Frictional shrinking of transverse energy in a harmonic channel: limits and scaling

**Model and dimensionless groups**

An ion of mass M has longitudinal energy E = Mv_z²/2 and moves in one transverse coordinate x in the potential kx²/2. Drag acts opposite to the velocity, is uniform across the channel and has magnitude MΓ|v| with constant Γ. Scattering is absent. With ω = √(k/M),

dv_z/dt = −Γv_z, d²x/dt² + Γ dx/dt + ω²x = 0.

Hence E = E₀e^(−2Γt). The six quantities M, k, MΓ, E₀, E and the initial transverse energy E_t0 contain three independent dimensions, which leaves three groups:

ε = E/E₀, η = Γ/(2ω), s₀² = E_t0/(2E₀).

**Damping: small and large η**

For η < 1, x = a cos φ, with a = a₀e^(−Γt/2), φ = Ωt + φ₀ and Ω = ω√(1 − η²). Inserting x into the transverse energy gives

E_t = (ka²/2)[1 + η sin(2φ + β)], sin β = η.

Let Ē_t be the average over φ at fixed a, and E_t0 its entry value. Then Ē_t = ka²/2, and

Ē_t/E_t0 = √ε, a/a₀ = ε^(1/4).

The leading correction at small η is thus a ripple of relative amplitude η, which the average removes.

For η > 1 the slower decay rate of x is λ = ω[η − √(η² − 1)]. If this mode is present at entry, it gives at late times E_t ∝ E^p, with

p = λ/Γ = [1 − √(1 − 1/η²)]/2 = 1/(4η²) + 1/(16η⁴) + …

The crossover is η = 1, where Ω vanishes. In terms of the longitudinal drag at entry, S₀ = MΓv₀ with v₀ = √(2E₀/M), it lies at S₀ = 2√(2kE₀).

**Energy loss: small and large 1 − ε**

For η < 1 and δ = 1 − ε ≪ 1,

Ē_t/E_t0 = 1 − δ/2 − δ²/8 − …, a/a₀ = 1 − δ/4 − …

Integrating dz = −dE/(S₀√ε) gives the depth z = L(1 − √ε), with L = 2E₀/S₀. Therefore Ē_t/E_t0 = 1 − z/L: near the end of the path the transverse energy is proportional to the remaining depth. Travelled and remaining depths are equal at ε = 1/4, which serves as the crossover.

**Angle: small and large slope**

The phase average gives M⟨(dx/dt)²⟩ = Ē_t, so for η < 1 the rms slope is

s = √(Ē_t/(2E)) = s₀ε^(−1/4).

Define the characteristic angle as θ = arctan s. To leading order at small s it is the rms angle, and it grows as E^(−1/4). The limits are

s ≪ 1: θ = s − s³/3 + …
s ≫ 1: θ = π/2 − 1/s + …

The crossover s = 1 lies at E = E₀s₀⁴ = E_t0²/(4E₀).

**Numbers for a model of B along Ge ⟨110⟩**

The entry energy is 200 keV and M = 11 amu. Assumed parameters are k = 5 eV/Å², S₀ = 20 eV/Å and E_t0 = 5 eV; the results belong to this model, not to germanium. They give η = 0.00707, a transverse period 2π/Ω = 94.9 fs and L = 2 µm.

| E (keV) | z (µm) | Ē_t (eV) | a (Å) | θ (mrad) |
|---|---|---|---|---|
| 200 | 0 | 5 | 1.41 | 3.54 |
| 100 | 0.586 | 3.54 | 1.19 | 4.20 |
| 50 | 1 | 2.50 | 1 | 5.00 |

The damping crossover would require S₀ = 2830 eV/Å. The formal slope crossover of the model lies at E = 3.13 × 10⁻⁵ eV. All tabulated points therefore lie in the regime of weak damping and small slope.

The depth z is varied in the plot at fixed E₀ = 200 keV, S₀ = 20 eV/Å and E_t0 = 5 eV, and each quantity is divided by its entry value. Ē_t falls along a straight line, more slowly than E, while a shrinks less still and θ grows. At z = L/2, E has dropped to 0.25 of its entry value, but Ē_t only to 0.50.

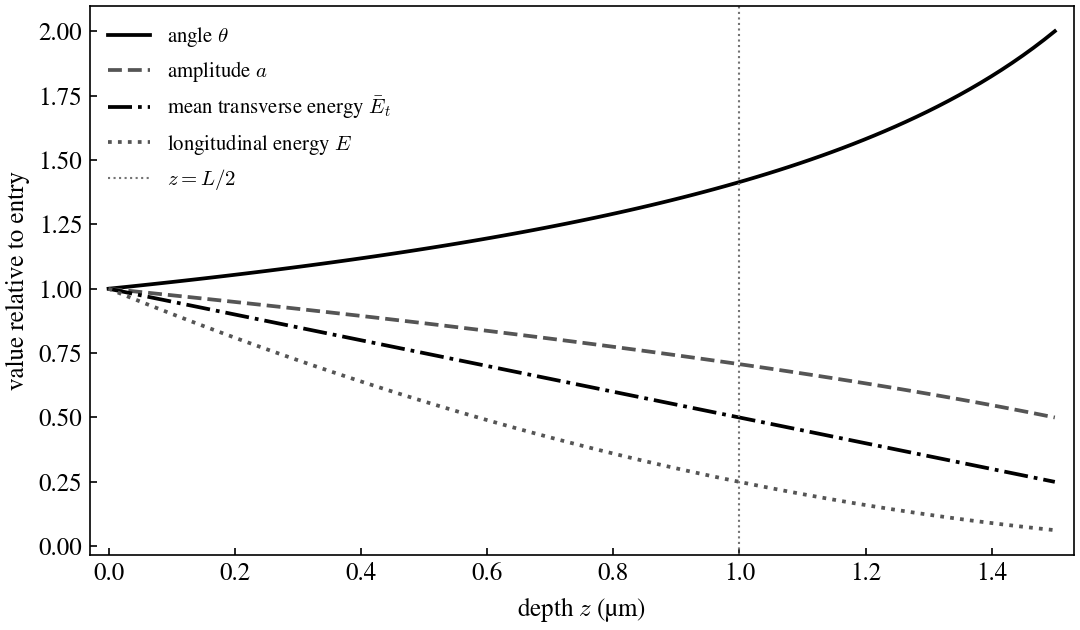

